## Appendix: Random site filling in the dissociative Langmuir isotherm

Let hydrogen at pressure $p$ be in equilibrium with the surface of a metal membrane in a gas purifier, with no net flux through the membrane. The gas is ideal, and each adsorbed atom occupies one of $M$ equivalent sites. Each site has $z$ nearest neighbours, and $\theta$ is the fraction of sites occupied. The assumption examined here is that occupied sites are distributed at random.

### Where the assumption enters

A molecule dissociates onto two adjacent empty sites, and two adjacent atoms recombine to desorb. Let $P_{00}$ and $P_{11}$ be the probabilities that an adjacent pair of sites is empty or full. With constant rate coefficients $k_a$ and $k_d$, equilibrium requires

$$k_a\,p\,P_{00}=k_d\,P_{11}.$$

Random filling replaces these pair probabilities by products, $P_{00}=(1-\theta)^2$ and $P_{11}=\theta^2$. With $K=k_a/k_d$ and $\lambda=\sqrt{Kp}$, the positive root is

$$\theta_L=\frac{\lambda}{1+\lambda}.$$

For $\lambda\ll1$ this becomes the square-root law $\theta_L\simeq\sqrt{Kp}$.

Now let two atoms on adjacent sites have an interaction energy $w$, with $w>0$ for repulsion. The energy and vibrations of a single adsorbed atom stay unchanged. Relative to the empty pair, an otherwise isolated adjacent pair then has the statistical weight $\lambda^2e^{-w/k_BT}$. To leading order in $\lambda$,

$$P_{11}=Kp\,e^{-w/k_BT},$$

whereas random filling gives $P_{11}=Kp$. Detailed balance therefore also requires the ratio of the rate coefficients for this pair to be $Ke^{-w/k_BT}$ instead of $K$. The interaction changes both the pair statistics and the rates.

### The first correction

The coverage follows from the grand partition function $\Xi$, without a separate model for each rate. Chemical equilibrium sets the chemical potential of the molecule equal to twice that of an adsorbed atom. Since the ideal-gas chemical potential contains $k_BT\ln p$, the weight of one adsorbed atom is proportional to $\sqrt p$. At $w=0$ one has $\Xi=(1+\lambda)^M$, which reproduces $\theta_L$ and identifies this weight as $\lambda=\sqrt{Kp}$.

Define

$$f=e^{-w/k_BT}-1.$$

Two atoms can be placed in $M(M-1)/2$ ways on a periodic lattice. Of these, $zM/2$ are adjacent and carry the extra factor $1+f$. Hence

$$\Xi=1+M\lambda+\left[\frac{M(M-1)}2+\frac{zM}{2}f\right]\lambda^2+O(\lambda^3).$$

Taking the logarithm cancels the terms in $M^2$:

$$\frac{\ln\Xi}{M}=\lambda-\frac{1-zf}{2}\lambda^2+O(\lambda^3).$$

Because $\theta=(\lambda/M)\,\partial\ln\Xi/\partial\lambda$,

$$\theta=\lambda-(1-zf)\lambda^2+O(\lambda^3).$$

The term $-\lambda^2$ is the site blocking already present in $\theta_L$. The term $zf\lambda^2$ is new, and dividing by $\theta_L$ gives

$$\frac{\theta}{\theta_L}=1+zf\lambda+O(\lambda^2).$$

Repulsion makes $f$ negative and lowers the coverage; attraction raises it. The limiting square-root law survives for finite $w$, because the correction vanishes as $\lambda\to0$. The approach to that limit changes, as the logarithmic slope shows:

$$\frac{d\ln\theta}{d\ln p}=\frac12\left[1-(1-zf)\lambda\right]+O(\lambda^2).$$

### Size on a model purifier membrane

Take a temperature of 650 K and a hydrogen pressure of 100 Pa. The model surface has an assumed square lattice of sites with $z=$ 4, an assumed equilibrium constant $K=$ 10⁻⁵ Pa$^{-1}$ at this temperature, and an assumed repulsion $w=$ 30 meV. The results belong to this model, not to a particular metal.

| Quantity | Value |
|---|---:|
| $\lambda=\sqrt{Kp}$ | 0.0316 |
| $\theta_L$ | 0.0307 |
| $f$ | −0.415 |
| Leading fractional correction $zf\lambda$ | −5.25 % |
| Slope to first order, $w=0$ | 0.484 |
| Slope to first order, with repulsion | 0.458 |

Here $|zf|>1$, so the interaction contributes more to the $\lambda^2$ term than site blocking does. Keeping the denominator of $\theta_L$ while omitting the interaction would thus discard the larger of two terms of the same order.

The size of the correction can be checked by summing all $2^{16}$ configurations of a periodic $4\times4$ lattice with the same parameters. This sum gives $\theta=$ 0.0292, a change of −4.67 % relative to $\theta_L$. The leading correction has the right sign and overstates the magnitude of the change.

The leading correction and the lattice sum nearly coincide at low pressure and separate as the pressure rises, with the leading correction predicting the larger loss of coverage. Both are plotted as the fractional change $\theta/\theta_L-1$ against hydrogen pressure, with $T=$ 650 K, $K=$ 10⁻⁵ Pa$^{-1}$, $w=$ 30 meV and $z=$ 4 held fixed.

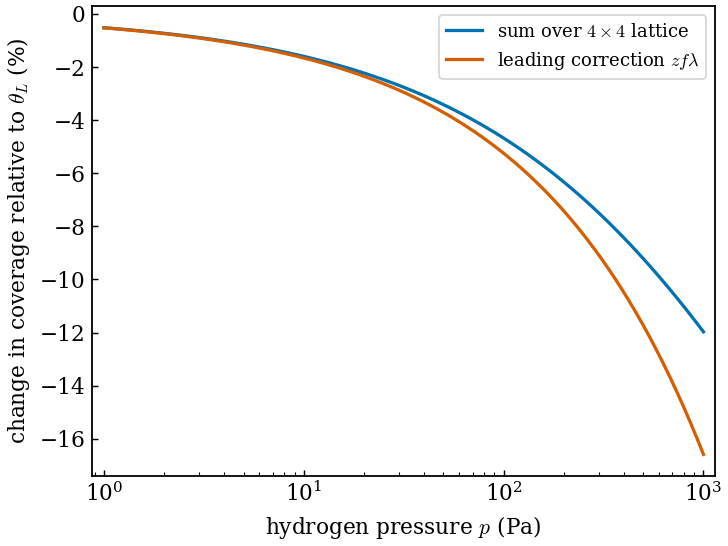

Since the leading correction scales as $\sqrt p$, its magnitude equals a chosen fraction $\delta$ at

$$p_\delta=\frac{1}{K}\left(\frac{\delta}{zf}\right)^2.$$

For $\delta=$ 1 %, this pressure is 3.63 Pa in the model.